# Pairing instability of a uniformly wetted line grating

## Result

An infinite grating consists of equal resist lines of width $W$ and height $H$, separated by equal spaces $S$. Every space is filled with rinse liquid to the top of the lines and has its own meniscus. By symmetry the capillary loads on each straight line cancel. This balance becomes unstable when $H$ exceeds

$$
H_c=\left[\frac{E\,W^3S^2}{12\,(1-\nu^2)\,\gamma\cos\theta}\right]^{1/4},
$$

and the first displacement to grow is pairing: neighbouring lines lean in opposite directions, so that spaces close and open alternately. Here $E$ and $\nu$ are the Young's modulus and Poisson ratio of the resist, $\gamma$ is the surface tension of the liquid, and $\theta<90^\circ$ is the contact angle, measured through the liquid.

## Premises and conventions

The coordinate $z$ runs upwards from the substrate, $x$ runs across the grating and $y$ runs along the lines. Line $n$ has the lateral displacement $u_n(z,t)$, positive towards increasing $n$. Space $n$ lies between lines $n$ and $n+1$. All loads are taken per unit length along $y$.

1. **Lines.** Each line is an isotropic, linearly elastic plate, clamped at $z=0$ and free at $z=H$. Its displacement does not vary along $y$. Bending follows thin-plate theory with small slopes, and shear deformation and inertia are left out.
2. **Menisci.** The contact lines stay at the top edges, so the wetted height is $H$ on both faces of every line. Gravity and the depth of the meniscus are left out. The liquid pressure is uniform within a space, and different spaces exchange no liquid.
3. **Loads.** The load on a line is the difference between the liquid pressures on its two faces. Axial capillary forces and load changes caused by rotation of the walls are left out. At contact angle $\theta$ the surface tension also pulls each of the two top edges sideways with $\gamma\sin\theta$; these two pulls are opposite and cancel. The edge pulls are left out of the load during relaxation as well.
4. **Relaxation of the liquid.** Let $p_n$ be the suction in space $n$, meaning air pressure minus liquid pressure. The liquid content of each space adjusts so that $p_n$ relaxes, with a time constant $\tau>0$, towards the capillary suction $P(s_n)$ that belongs to the present width $s_n$ of the space at its top:

$$
\tau\,\frac{dp_n}{dt}=P(s_n)-p_n,\qquad s_n=S+u_{n+1}(H)-u_n(H).
$$

The fourth premise gives the word "unstable" a definite meaning: a small disturbance grows in time. The value of $\tau$ sets the pace of growth or decay and will drop out of the threshold.

## Step 1: capillary suction in one space

Consider the meniscus as a free body, per unit length along $y$. Air pushes it down with the air pressure times $s$. Liquid pushes it up with the liquid pressure times $s$. The two walls pull it up with $\gamma\cos\theta$ each. The vertical forces balance when

$$
P(s)\,s=2\gamma\cos\theta ,\qquad\text{hence}\qquad P(s)=\frac{2\gamma\cos\theta}{s}.
$$

In the straight grating every space has the suction

$$
p_0=\frac{2\gamma\cos\theta}{S}.
$$

The suction rises as a space narrows. This dependence is the source of the instability.

## Step 2: bending stiffness of a line

Let $\xi$ be the distance from the mid-plane of a line. Bending produces the strain $\varepsilon_{zz}=-\xi\,u''$, where a prime denotes $d/dz$. Thin-plate theory sets the stress across the plate to zero in the bending law. Since the displacement does not vary along $y$, the strain $\varepsilon_{yy}$ vanishes, and Hooke's law gives

$$
0=\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{zz}}{E}
\quad\Rightarrow\quad \sigma_{yy}=\nu\sigma_{zz}.
$$

Inserting this into the strain along $z$ yields

$$
\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\sigma_{yy}}{E}
=\frac{1-\nu^2}{E}\,\sigma_{zz}.
$$

The magnitude of the bending moment is therefore $D\,u''$, with

$$
D=\frac{E}{1-\nu^2}\int_{-W/2}^{W/2}\xi^2\,d\xi
=\frac{E\,W^3}{12(1-\nu^2)} .
$$

## Step 3: tip displacement under a uniform pressure difference

The suction in space $n$ pulls line $n$ towards positive $x$, and the suction in space $n-1$ pulls it towards negative $x$. The net load per unit height is

$$
q_n=p_n-p_{n-1}.
$$

It is uniform over the height because both faces are wetted from $z=0$ to $z=H$.

The part of the line above a level $z$ carries the total load $q_n(H-z)$, which acts at the mean lever arm $(H-z)/2$. Moment balance gives

$$
D\,u_n''=\frac{q_n}{2}(H-z)^2 .
$$

The clamp requires $u_n(0)=0$ and $u_n'(0)=0$. One integration gives

$$
u_n'(z)=\frac{q_n}{6D}\left[H^3-(H-z)^3\right],
$$

and a second one gives

$$
u_n(z)=\frac{q_n}{24D}\left[4H^3z+(H-z)^4-H^4\right].
$$

At the top this becomes

$$
u_n(H)=C\,q_n,\qquad C=\frac{H^4}{8D}.
$$

For $q_n>0$ the slope $u_n'$ is positive at every $z>0$, so the displacement is largest at the top. Two lines that lean towards each other under opposite loads therefore touch first at their tips.

## Step 4: balance of the straight state

If every $p_n$ equals $p_0$, then $q_n=0$ for every line, all lines are straight, and all spaces have the width $S$. The relaxation law then gives $dp_n/dt=0$. The straight grating is thus an equilibrium at every height $H$. Whether it persists depends on its response to disturbances.

## Step 5: linear equation for a disturbance

Write $p_n=p_0+r_n$ with small $r_n$. The tip displacements are

$$
u_n(H)=C\,(r_n-r_{n-1}),
$$

so space $n$ changes its width by

$$
s_n-S=u_{n+1}(H)-u_n(H)=C\,(r_{n+1}-2r_n+r_{n-1}).
$$

To first order in this change, the capillary suction is

$$
P(s_n)=p_0-\frac{p_0}{S}\,(s_n-S).
$$

Inserting both expressions into the relaxation law gives

$$
\tau\,\frac{dr_n}{dt}=-r_n-\frac{Cp_0}{S}\,(r_{n+1}-2r_n+r_{n-1}).
$$

The coefficient follows from the expressions for $C$ and $p_0$:

$$
\frac{Cp_0}{S}=\frac{H^4}{8D}\cdot\frac{2\gamma\cos\theta}{S^2}=\frac{a}{4},
\qquad
a=\frac{\gamma\cos\theta\,H^4}{D\,S^2}.
$$

The dimensionless number $a$ compares capillary attraction with bending stiffness. It is the one parameter that remains besides the time scale $\tau$.

## Step 6: growth rates of all disturbances

Let the disturbance repeat after $N$ lines, with $N$ even and as large as desired. The infinite grating is treated as the limit of large $N$. The linear equation then couples $N$ values $r_n$ through a real symmetric matrix. Such a matrix has real eigenvalues and a complete set of orthogonal eigenvectors, so every disturbance is a sum of independent modes.

The matrix is unchanged by a shift of one line, so its modes are the plane waves

$$
r_n\propto e^{ikn+\sigma t},\qquad k=\frac{2\pi m}{N},\qquad m=0,1,\dots,N-1 .
$$

For such a wave,

$$
r_{n+1}-2r_n+r_{n-1}=(2\cos k-2)\,r_n=-4\sin^2\!\left(\frac{k}{2}\right)r_n ,
$$

and the growth rate obeys

$$
\tau\,\sigma(k)=-1+a\,\sin^2\!\left(\frac{k}{2}\right).
$$

The mode $k=0$ changes all suctions equally, moves no line and decays at the rate $1/\tau$. The largest growth rate belongs to the largest value of $\sin^2(k/2)$, which is 1 at $k=\pi$. This mode is present for every even $N$, and its rate is

$$
\sigma(\pi)=\frac{a-1}{\tau}.
$$

For $a<1$ every mode decays at least as fast as $e^{-(1-a)t/\tau}$. This bound does not depend on $N$, so it survives the limit of an infinite grating. For $a>1$ the mode $k=\pi$ grows. The threshold is therefore $a=1$, or

$$
H_c^4=\frac{D\,S^2}{\gamma\cos\theta}
=\frac{E\,W^3S^2}{12(1-\nu^2)\,\gamma\cos\theta}.
$$

With this definition, $a=(H/H_c)^4$.

At $k=\pi$ the suctions alternate in sign about $p_0$. The tip displacements are $u_n(H)=(-1)^n\delta$, and the widths at the top are alternately $S-2\delta$ and $S+2\delta$. Lines on either side of a narrowed space lean towards each other, which is the pairing stated at the outset.

## Step 7: why pairing comes first

A mode of wave number $k$ becomes unstable at $a\sin^2(k/2)=1$, which corresponds to the height

$$
H_k=\frac{H_c}{\sqrt{|\sin(k/2)|}} .
$$

The table lists modes that repeat after a few lines.

| Period in lines | $k$ | $\sin^2(k/2)$ | $(H_k/H_c)^4$ |
|---|---|---|---|
| 2 | $\pi$ | 1 | 1 |
| 3 | $2\pi/3$ | 3/4 | 4/3 |
| 4 | $\pi/2$ | 1/2 | 2 |
| 6 | $\pi/3$ | 1/4 | 4 |

The comparison with a single movable line shows the role of the neighbours. Let one line move by $u$ at its tip while both neighbours are held straight. One adjacent space narrows by $u$ and the other widens by $u$. To first order, the difference between their capillary suctions is $2p_0u/S$. An elastic equilibrium with $u\neq0$ requires

$$
u=C\,\frac{2p_0}{S}\,u=\frac{a}{2}\,u,
$$

so the threshold lies at $a=2$. In the pairing mode both walls of each space move, the width changes by $2\delta$ instead of $\delta$, and the difference in suction doubles. The threshold accordingly falls to $a=1$.

## Step 8: pairing of finite amplitude

The pairing mode can be followed beyond the linear range within the same premises. Let all even spaces have the suction $p_e$ and all odd spaces the suction $p_o$. Even lines then have the tip displacement $\delta=C(p_e-p_o)$, and odd lines have $-\delta$. Even spaces have the width $S-2\delta$ at the top, and odd spaces have $S+2\delta$. Subtracting the relaxation laws of the two kinds of space and multiplying by $C$ gives

$$
\tau\,\frac{d\delta}{dt}=-\delta+2C\gamma\cos\theta\left[\frac{1}{S-2\delta}-\frac{1}{S+2\delta}\right].
$$

The bracket equals $4\delta/(S^2-4\delta^2)$, and $8C\gamma\cos\theta/S^2=a$. With the scaled displacement $\eta=2\delta/S$ the equation becomes

$$
\tau\,\frac{d\eta}{dt}=-\eta+\frac{a\,\eta}{1-\eta^2}
=\frac{\eta\,(\eta^2+a-1)}{1-\eta^2},\qquad 0\le\eta<1 .
$$

Contact of the tips corresponds to $\eta=1$.

For $a\ge1$ the right-hand side is positive for every $\eta$ between 0 and 1. Pairing then proceeds to contact from any non-zero amplitude.

For $a<1$ the right-hand side vanishes at the additional amplitude $\eta_*=\sqrt{1-a}$, that is, at

$$
\delta_*=\frac{S}{2}\sqrt{1-\left(\frac{H}{H_c}\right)^4}.
$$

Below $\delta_*$ the displacement decays, and above it the displacement grows. A grating lower than $H_c$ is thus stable against small disturbances, yet a pairing disturbance larger than $\delta_*$ leads to contact. This tolerance shrinks to zero as $H$ approaches $H_c$.

The time to contact follows by separating the variables. For a starting value $\eta_0$ with $\eta_0^2+a-1>0$ and for $a\neq1$, use the decomposition

$$
\frac{1-\eta^2}{\eta(\eta^2+a-1)}
=\frac{1}{a-1}\left[\frac{1}{\eta}-\frac{a\,\eta}{\eta^2+a-1}\right].
$$

It is confirmed by placing the bracket over a common denominator: the numerator is $\eta^2+a-1-a\eta^2=(a-1)(1-\eta^2)$. Integration from $\eta_0$ to 1 gives

$$
\frac{t_c}{\tau}=\frac{1}{a-1}\left[\ln\frac{1}{\eta_0}-\frac{a}{2}\,\ln\frac{a}{\eta_0^2+a-1}\right].
$$

## Consequences for the layout

For equal lines and spaces, $S=W$, the critical aspect ratio is

$$
\frac{H_c}{W}=\left[\frac{E\,W}{12(1-\nu^2)\,\gamma\cos\theta}\right]^{1/4}.
$$

At fixed material parameters and contact angle it falls as $W^{1/4}$ when the grating is scaled down.

At a fixed pitch $\Lambda=W+S$, the critical height depends on the line width through $W^3(\Lambda-W)^2$. Its derivative is

$$
\frac{d}{dW}\left[W^3(\Lambda-W)^2\right]=W^2(\Lambda-W)(3\Lambda-5W).
$$

The derivative is positive for $W<3\Lambda/5$ and negative for $3\Lambda/5<W<\Lambda$. The critical height is therefore greatest at $W=3\Lambda/5$, where the lines are wider than the spaces in the ratio 3 to 2.

## Numerical illustration: a dense HSQ grating

Consider a model of a dense hydrogen silsesquioxane (HSQ) grating written by electron beam, with lines of width $W=$ 20 nm, spaces of width $S=$ 20 nm and height $H=$ 60 nm. The developed resist has an assumed Young's modulus of 5 GPa and an assumed Poisson ratio of 0.2. The rinse liquid has an assumed surface tension of 70 mN/m and an assumed contact angle of 10°. The results below belong to this model.

The suction in each space of the straight grating is

$$
p_0=\frac{2\gamma\cos\theta}{S}=6.89\ \text{MPa}.
$$

The critical height is

$$
H_c=\left[\frac{E\,W^3S^2}{12(1-\nu^2)\gamma\cos\theta}\right]^{1/4}=67.0\ \text{nm}.
$$

The chosen height lies below this value, with $a=(H/H_c)^4=$ 0.643. Small disturbances therefore decay. The largest pairing displacement from which the lines return is bounded by

$$
\delta_*=\frac{S}{2}\sqrt{1-a}=5.97\ \text{nm}
$$

at the tip of each line. A pairing disturbance with a tip displacement of 7 nm exceeds this bound, and the tips touch after $t_c=$ 0.419 $\tau$.

The plot below shows the limit $\delta_*$ against the line height $H$, with $W=$ 20 nm, $S=$ 20 nm and the material and liquid parameters of this model held fixed; above $H_c$, where no disturbance is tolerated, the limit is drawn as zero. Pairing disturbances below the curve decay, while those above it grow until the tips touch at $\delta=S/2$. The tolerance shrinks ever more steeply as $H$ approaches $H_c$, and the disturbance of the example lies just above the curve.

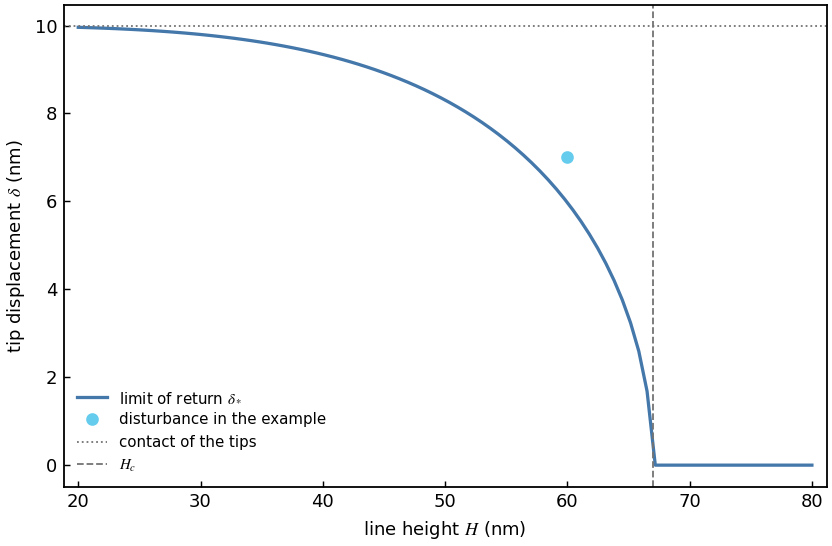

